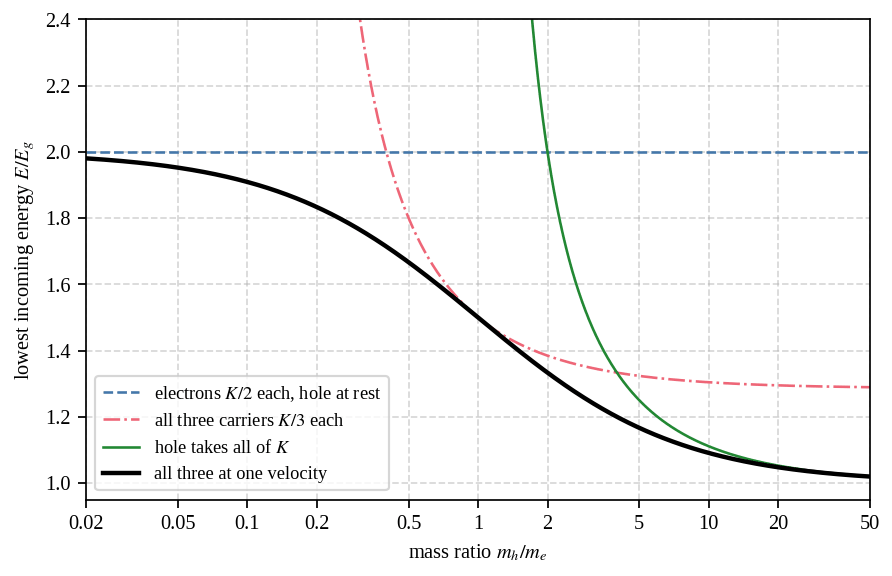

A fast electron in the conduction band of an insulator can lift a valence electron across the gap $E_g$. One carrier comes in and three leave: two electrons of mass $m_e$ and a hole of mass $m_h$. They must also carry off the incoming momentum $K$, and moving costs energy. The height on this plot is the kinetic energy $E$ the first electron needs, in units of the gap.

Here are three simple ways to share $K$. Blue dashed gives the hole nothing, salmon gives it one third, and green gives it everything. Whatever the hole doesn't take, the two electrons split equally.

Follow the lowest of these three coloured curves from left to right. You start on blue, change to salmon, and finish on green. A light hole is an expensive place to put momentum, since kinetic energy is momentum squared over twice the mass. A heavy hole is a cheap one.

What decides where we change? Look at the black curve, which no sharing can beat. There all three carriers move at one velocity, so each takes momentum in proportion to its mass. With $r=m_h/m_e$, the hole's ideal share is

$$x=\frac{r}{2+r}.$$

Move the hole's share away from this ideal and the energy of motion rises as a parabola, equally on both sides. So two recipes tie when the ideal lies exactly halfway between them.

Try it on blue and salmon. Halfway between 0 and $1/3$ is $1/6$. Setting $r/(2+r)=1/6$ gives $6r=2+r$, so $r=0.4$. Now look along the blue line: salmon cuts it just left of the 0.5 mark.

The second change is yours. Find where salmon meets green, read the mass ratio below it, and put it into the formula for $x$. You should land halfway between one third and one.

Salmon does something the other two don't: near $r=1$ it touches the black curve. With equal masses, equal momenta *are* equal velocities, so the simple recipe is exactly the ideal one. Blue and green only approach black, towards the two ends of the plot.

Suppose, then, that you may use only these three recipes, and always pick the cheapest. Where do you pay most for the restriction? At the changes, where the ideal share is far from both choices. At the first one, drop straight down from the crossing to black: from 2.0 to about 1.7, a loss of roughly $0.3\,E_g$. Do the same at the second and you'll find a smaller drop.

All this assumes parabolic bands with both edges at the same wave vector, and no phonon or lattice vector taking up momentum. Change those conditions and the curves must be worked out again.